Linear-to-parabolic growth of a nanotube forest

Problem

A forest of vertical carbon nanotubes grows by chemical vapour deposition from catalyst particles that stay on the substrate (root growth). The feedstock has to cross the forest to reach them. Show that the height L after a growth time t obeys

L²/(2D) + L/k = C₀t/r,

where D is the effective diffusivity of the feedstock through the forest, k the first-order uptake velocity at the root, C₀ the carbon concentration in the gas at the top of the forest and r the molar carbon density of the forest. Find the limiting forms of this law, bound the error of the quasi-steady approximation on which it rests, and calculate the growth time of a dense model forest for through-silicon interconnects.

Solution

1. Conventions

All amounts are counted in moles of carbon atoms. If the feedstock is an ideal gas with ν carbon atoms per molecule, at partial pressure p and temperature T, the supply concentration is

C₀ = νp/(RT),   (1)

where R is the gas constant.

The porosity ε is the fraction of the forest volume that is open to the gas. The concentration C is counted per unit volume of this open space, whereas r is counted per unit volume of the whole forest, tubes and gaps together. A unit volume of forest therefore holds r moles of carbon in the tubes and εC moles in the gas.

Fluxes are counted per unit area of the whole substrate. With this convention D includes the reduction of the open cross-section by the tubes, and k includes the number of catalyst particles per unit area. The unit of D is m²/s and that of k is m/s.

In root growth new material is added at the bottom and lifts the older material as a rigid body. We work in the frame that moves with the tubes and measure the coordinate y downward from the top of the forest. The top is then fixed at y = 0, the root plane lies at y = L(t), and the substrate recedes at the speed L′ = dL/dt. A flux is positive when it points toward the root. The concentration at the root is written Cₛ = C(L, t).

2. Premises

P1. The forest is laterally uniform and has a flat top, and there is no net lateral transport. The density r and the porosity ε do not depend on depth or time. Growth starts from L = 0 at t = 0.

P2. The temperature is uniform and constant. From t = 0 onward the gas at the top of the forest is held at the constant concentration C₀ > 0.

P3. The feedstock moves through the forest by diffusion, with no bulk flow relative to the tubes. Its flux in the frame of the tubes follows Fick's law with a constant D > 0:

J = −D ∂C/∂y.   (2)

P4. The feedstock is neither consumed nor produced in the gas, and it neither reacts nor accumulates on the tube walls.

P5. The catalyst takes up carbon irreversibly at the rate kCₛ per unit area. The velocity k > 0 is constant: there is no induction period, no loss of activity and no inhibition by reaction products. The substrate is impermeable.

P6. All the carbon taken up is built into the tubes without delay.

P7. The gas in the pores holds far less carbon than the tubes, δ = εC₀/r ≪ 1, and the terms of the balance equations that carry the factor δ are dropped. This is the quasi-steady approximation.

Sections 3, 4 and 8 use P1 to P6. Premise P7 enters in section 5, and section 8 bounds the error that it causes.

3. Balance equations

Take a thin slab between y and y + Δy, at rest with respect to the tubes. Per unit area it holds εCΔy moles of gaseous carbon. By P4 this amount changes through the difference between the flux entering and the flux leaving, J(y) − J(y + Δy). Dividing by Δy, letting Δy tend to zero and inserting (2) gives

ε ∂C/∂t = −∂J/∂y = D ∂²C/∂y²   for 0 < y < L(t).   (3)

By P2 the condition at the top is

C(0, t) = C₀.   (4)

The tubes hold rL moles of carbon per unit area. By P5 and P6 this amount increases at the rate kCₛ, and by P1 the density r is constant, so

rL′ = kCₛ.   (5)

The condition on the gas at the root has to allow for the motion of that boundary. The gaseous carbon in the whole forest, per unit area, is N = ε∫₀ᴸ C dy. It is fed through the top and drained by the catalyst, so

dN/dt = J(0) − kCₛ.

The same derivative follows from Leibniz's rule for an integral with a moving limit, together with (3):

dN/dt = εCₛL′ + ∫₀ᴸ ε (∂C/∂t) dy = εCₛL′ + J(0) − J(L).

Equating the two expressions removes J(0) and leaves

−D ∂C/∂y = kCₛ + εCₛL′   at y = L.   (6)

The flux arriving at the root thus supplies the catalyst, kCₛ, and fills the newly created pore space with gas, εCₛL′. Equations (3) to (6), with L(0) = 0, form the moving-boundary problem for C(y, t) and L(t).

4. Natural scales and the small parameter

The constants of the problem define a length, a speed and a time:

ℓ = D/k,   v₀ = kC₀/r,   t₀ = ℓ/v₀ = rD/(k²C₀).   (7)

By (5), v₀ is the growth rate when the catalyst is exposed to the full supply concentration. Introduce the reduced variables

η = y/ℓ,   θ = t/t₀,   u = L/ℓ,   c = C/C₀.

In (3) the time derivative acquires the factor εC₀/t₀ and the space derivative the factor DC₀/ℓ². Their ratio is

εℓ²/(Dt₀) = ε(D²/k²)·k²C₀/(rD²) = εC₀/r = δ.

In (6), divide by kC₀, which equals DC₀/ℓ. The last term then acquires the factor εv₀/k, which is again εC₀/r = δ. In (5), divide by kC₀ = rv₀. The problem becomes

δ ∂c/∂θ = ∂²c/∂η²   for 0 < η < u,
c = 1   at η = 0,
−∂c/∂η = c(1 + δ du/dθ)   at η = u,
du/dθ = c   at η = u.   (8)

The reduced problem contains the single parameter δ. It multiplies the two terms that describe storage of gas in the pores: the time derivative in the diffusion equation and the filling term at the root. Premise P7 removes these two terms and keeps the motion of the boundary.

5. Quasi-steady concentration and flux

With P7, equation (3) reduces to ∂²C/∂y² = 0. At each instant the concentration is therefore linear in y, running from C₀ at the top to Cₛ at the root:

C = C₀ − (C₀ − Cₛ) y/L.

By (2) the flux is the same at every depth and equals

J = D(C₀ − Cₛ)/L.   (9)

With P7, the root condition (6) reduces to

J = kCₛ.   (10)

Equating (9) and (10) gives DC₀ = (D + kL)Cₛ, so that

Cₛ = C₀/(1 + kL/D) = C₀/(1 + u).   (11)

Inserting (11) into (10) gives the flux in terms of the height:

J = C₀/(1/k + L/D).   (12)

The denominator is the sum of two resistances. The uptake resistance 1/k is constant, and the diffusion resistance L/D increases in proportion to the height. They add because the same flux passes through both: by (9) the concentration falls by JL/D across the forest, by (10) the remaining concentration is J/k, and the two parts sum to C₀. The ratio of the diffusion resistance to the uptake resistance is kL/D = u, so the reduced height is also the Damköhler number of the forest.

6. Integration of the growth law

Equations (5), (10) and (12) combine into a differential equation for the height:

r dL/dt = C₀/(1/k + L/D).   (13)

Multiply both sides by (1/k + L/D)/r:

(1/k + L/D) dL/dt = C₀/r.

Since k and D are constant, the chain rule shows that the left side is the time derivative of L/k + L²/(2D). The right side is constant by P1 and P2. Integrating from 0 to t with L(0) = 0 gives

L²/(2D) + L/k = C₀t/r.   (14)

This is the required law, valid under P1 to P7. Each term has the dimension of time, because C₀ and r are both in mol/m³ and their ratio is a pure number.

To solve for the height, multiply (14) by 2D and add ℓ² = D²/k² to both sides:

(L + ℓ)² = ℓ² + 2DC₀t/r.

The negative square root would give L < 0. The positive one satisfies L(0) = 0, and so

L = √(ℓ² + 2DC₀t/r) − ℓ.   (15)

Read in the other direction, (14) gives the time needed to reach a chosen height:

t = rL/(kC₀) + rL²/(2DC₀) = (L/v₀)[1 + L/(2ℓ)].   (16)

The first term is the time that uptake would require if the forest offered no diffusion resistance. The second is the time that diffusion would require if the uptake were instantaneous. The growth time is their sum.

In the reduced variables of section 4, equations (14), (15) and (13) read

u + u²/2 = θ,   u = √(1 + 2θ) − 1,   du/dθ = 1/(1 + u).   (17)

The second derivative, d²u/dθ² = −(1 + 2θ)^(−3/2), is negative. The height therefore increases at a steadily falling rate, and by (15) it has no finite upper limit under these premises.

7. The two regimes and the crossover

(a) Short forest. The first form of (17) gives u = θ − u²/2, so u ≤ θ. Using this inequality in the quadratic term gives

θ − θ²/2 ≤ u ≤ θ.

For θ ≪ 1, that is t ≪ t₀, the growth is linear:

L ≈ v₀t = kC₀t/r.   (18)

The height (15) falls short of this value by a fraction of at most θ/2. The diffusivity does not appear in (18), and by (11) the catalyst sees nearly the full supply concentration. Growth is limited by uptake.

(b) Tall forest. The first form of (17) also gives u²/2 < θ for θ > 0, and the second gives u > √(2θ) − 1. Hence

√(2θ) − 1 < u < √(2θ).

For θ ≫ 1 the growth is parabolic:

L ≈ ℓ√(2θ) = √(2DC₀t/r).   (19)

The height (15) falls short of this value by less than ℓ, which is a fraction 1/√(2θ) of it. The uptake velocity does not appear in (19), and by (11) the root concentration has dropped to about C₀ℓ/L. Growth is limited by diffusion.

(c) Crossover. Define the local growth exponent β = d ln L/d ln t. From (17),

β = (θ/u) du/dθ = (u + u²/2)/[u(1 + u)] = (2 + u)/(2 + 2u).   (20)

Written as β = 1/2 + 1/[2(1 + u)], it is seen to fall monotonically from 1 at u = 0 toward 1/2 at large u.

At L = ℓ the two resistances in (12) are equal. The root concentration is then C₀/2, the growth rate is v₀/2, the exponent is 3/4 and the elapsed time is 3t₀/2. We call ℓ the crossover height. The two contributions to the time in (16) become equal later, at L = 2ℓ and t = 4t₀, because the diffusion resistance averaged over the heights passed through is half its final value.

(d) Dependence on the supply. In (14) the supply concentration and the time occur as the product C₀t. At fixed k, D and r, doubling C₀ therefore halves the time to any given height and leaves the crossover height unchanged.

(e) Finding the constants from heights. Dividing (16) by L gives

t/L = a + bL,   with a = r/(kC₀) and b = r/(2DC₀).   (21)

A graph of t/L against L is a straight line. Its intercept and slope give v₀ = 1/a and ℓ = a/(2b) without knowledge of C₀ or r. When C₀/r is known as well, they give k = r/(aC₀) and D = r/(2bC₀).

8. Error of the quasi-steady approximation

Return to the full problem (3) to (6), without P7. Let C and L be a smooth solution, with C ≥ 0 because it is a concentration. The error can be bounded without finding this solution.

(a) The concentration does not exceed C₀. By (5), L′ ≥ 0. The maximum principle for the diffusion equation (3) states that the largest value of C up to any time is taken at the initial instant, at the top or at the root. At the initial instant the forest is the single point y = 0, and at the top C = C₀. A largest value above C₀ would therefore have to lie at the root, and a maximum at that end of the interval requires ∂C/∂y ≥ 0 there. But (6), with Cₛ > 0 and L′ ≥ 0, gives ∂C/∂y < 0. This is a contradiction, so

0 ≤ C ≤ C₀.   (22)

(b) A moment identity. Define the first moment of the concentration,

Q(t) = ∫₀ᴸ yC dy.

Leibniz's rule and (3) give

ε dQ/dt = εLCₛL′ + D∫₀ᴸ y (∂²C/∂y²) dy.

Integration by parts, with (4) at the top, turns this into

ε dQ/dt = εLCₛL′ + LD(∂C/∂y)ₛ + D(C₀ − Cₛ),

where the subscript s marks the value at the root. By (6) and (5), D(∂C/∂y)ₛ = −rL′ − εCₛL′. The two terms in εLCₛL′ therefore cancel. Replacing the remaining Cₛ by rL′/k, again from (5), leaves

ε dQ/dt = −rLL′ + DC₀ − (Dr/k)L′.

Every term is now a time derivative. Integrate from 0 to t, with L = 0 and Q = 0 at the start, and divide by rD:

L²/(2D) + L/k + εQ/(rD) = C₀t/r.   (23)

This follows from P1 to P6 and differs from (14) by the single term εQ/(rD).

(c) The bound. By (22), the moment lies between 0 and C₀L²/2. Write t_qs(L) for the quasi-steady time (16). Multiplying (23) by r/C₀ gives t = t_qs(L) + εQ/(DC₀), so that

0 ≤ t − t_qs(L) ≤ εL²/(2D) ≤ δ·t_qs(L).   (24)

The last inequality holds because εL²/(2D) is δ times the second term of (16), and that term does not exceed t_qs. Storage of gas in the pores thus delays the growth by a fraction of at most δ, at every height.

The bound carries over to the height. Write L_qs(t) for the function (15), the inverse of t_qs. From (24), t/(1 + δ) ≤ t_qs(L) ≤ t. Since L_qs is increasing, L lies between L_qs(t/(1 + δ)) and L_qs(t). Since L_qs is concave and vanishes at t = 0, the first of these is at least L_qs(t)/(1 + δ). Therefore

L_qs(t)/(1 + δ) ≤ L(t) ≤ L_qs(t).   (25)

9. The coefficients of a model forest

To connect r and D with the structure, model the forest as n parallel cylinders per unit area, each of outer diameter d, with interiors closed to the gas. The fraction of the volume that they occupy, and the porosity, are

φ = πnd²/4,   ε = 1 − φ.   (26)

Let ρ be the mass of a tube divided by the volume inside its outer surface, and let M_C be the molar mass of carbon. A unit volume of forest then contains the mass φρ, and

r = φρ/M_C.   (27)

The wall area per unit volume of forest is πnd. Define the pore diameter dₚ as four times the open volume divided by the wall area, a definition that returns the diameter when applied to a circular capillary:

dₚ = 4ε/(πnd) = εd/φ.   (28)

Take the molecules to be re-emitted diffusely from the walls, and take their mean free path λ in the free gas to be much longer than dₚ. Under these conditions a long circular capillary of diameter dₚ has the Knudsen diffusivity dₚw/3. Here w = √(8RT/(πM_g)) is the mean speed in the Maxwell distribution and M_g is the molar mass of the feedstock. As a further premise, treat the pores as such capillaries, weighted by the open fraction ε and divided by a tortuosity factor τ that stands for their different shape:

D = εdₚw/(3τ) = ε²dw/(3τφ).   (29)

To check the condition on λ, model the whole gas as a single hard-sphere species of collision diameter σ at the total pressure P. Kinetic theory then gives, with the Avogadro constant N_A,

λ = RT/(√2·πσ²N_A·P).   (30)

These relations show how the packing affects the growth. Suppose that each tube has one catalyst particle, which takes up carbon at the rate κCₛ, with κ independent of n. Then k = nκ = 4φκ/(πd²), and (7), (27) and (29) give

v₀ = 4κC₀M_C/(πd²ρ),   ℓ = [πd³w/(12τκ)]·(1 − φ)²/φ².   (31)

At fixed d, ρ, τ, κ, T and C₀, the initial growth rate does not depend on the packing, because the uptake per unit area and the carbon needed per unit height both increase in proportion to n. The crossover height falls as φ rises, since the derivative of (1 − φ)²/φ² is −2(1 − φ)/φ³, which is negative for 0 < φ < 1. A denser forest therefore leaves the linear regime at a smaller height and, by (16), takes longer to reach a given height.

10. Numerical illustration: a dense forest for through-silicon interconnects

A forest is grown as a uniform layer on a flat wafer. It is to reach H = 200 µm, the depth of the through-silicon vias that bundles taken from it are to fill. The temperature is 1000 K and the total pressure is 10000 Pa. The feedstock is C₂H₂, with ν = 2 and a molecular mass of 26 amu, at a partial pressure of 500 Pa at the top of the forest. The mass of a carbon atom is taken as 12 amu.

The forest is a model system obeying P1 to P6 and the premises of section 9, and all the results below belong to this model. Its assumed parameters are:

tube diameter d = 5 nm
number of tubes per unit area n = 1.0 × 10¹² cm⁻²
mass density of a tube ρ = 1500 kg/m³
tortuosity factor τ = 2
uptake velocity k = 0.05 m/s
collision diameter of the gas σ = 0.4 nm

Structure. Equations (26) to (28) give the filled fraction φ = 0.196, the porosity ε = 0.804, the carbon density r = 2.45 × 10⁴ mol/m³ and the pore diameter dₚ = 20.5 nm.

Transport. By (30) the mean free path is λ = 1.94 µm. This is 95 times the pore diameter, so the condition for Knudsen diffusion is met. The mean molecular speed is w = 902 m/s, and (29) gives D = 2.47 × 10⁻⁶ m²/s.

Supply. Equation (1) gives C₀ = 0.120 mol/m³. The storage parameter is δ = εC₀/r = 3.94 × 10⁻⁶, so P7 is satisfied.

Scales. By (7), the crossover height is ℓ = 49.5 µm, the initial growth rate is v₀ = 245 nm/s and the time scale is t₀ = 202 s. The forest passes the crossover height after 3t₀/2 = 303 s.

Course of the growth. The time follows from (16), the root concentration from (11), the rate from (13) and the exponent from (20):

L (µm) | t (s) | Cₛ/C₀ | dL/dt (nm/s) | β
10 | 45 | 0.832 | 204 | 0.916
50 | 307 | 0.497 | 122 | 0.749
100 | 821 | 0.331 | 81.1 | 0.665
150 | 1540 | 0.248 | 60.8 | 0.624
200 | 2466 | 0.198 | 48.6 | 0.599

Time to the full height. The final Damköhler number is H/ℓ = 4.04. It exceeds 2, so the diffusion term in (16) is the larger one and accounts for 67 % of the growth time:

t = rH/(kC₀) + rH²/(2DC₀) = 816 s + 1650 s = 2466 s.

By (24), storage of gas in the pores adds at most εH²/(2D) = 6.50 ms to this value. The model forest therefore reaches the via depth of 200 µm after 2466 s, which is 3.02 times the time obtained by extrapolating its initial growth rate.

The growth time t is varied in the figure, which shows the height (15) and its two limiting forms on logarithmic axes, with ℓ = 49.5 µm and v₀ = 245 nm/s held fixed. The height follows the linear law (18) at short times, bends over around the crossover height ℓ and approaches the parabolic law (19) at long times, always staying below both. The via depth H = 200 µm lies in the transition between the regimes, where either limit alone underestimates the growth time.

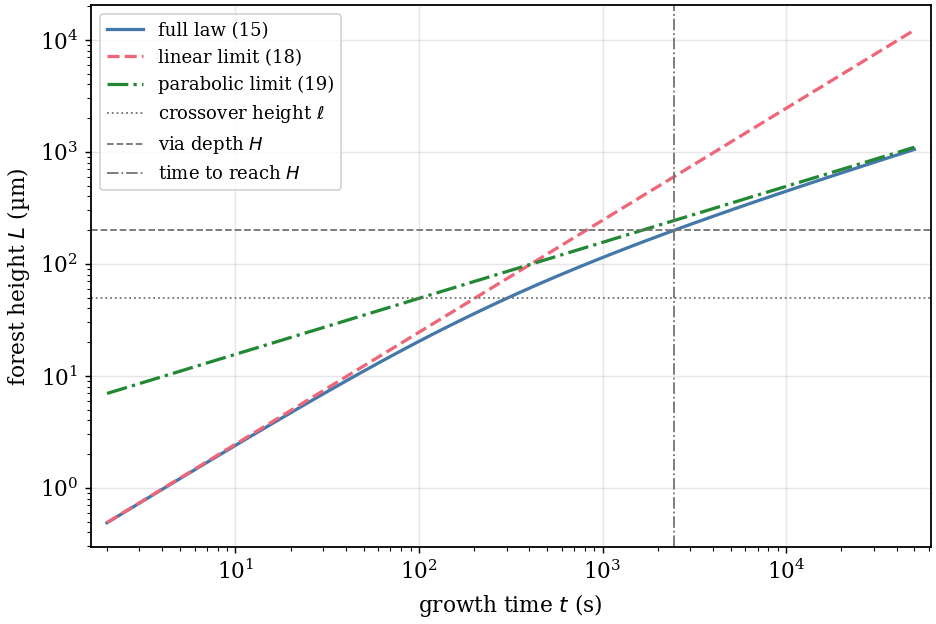

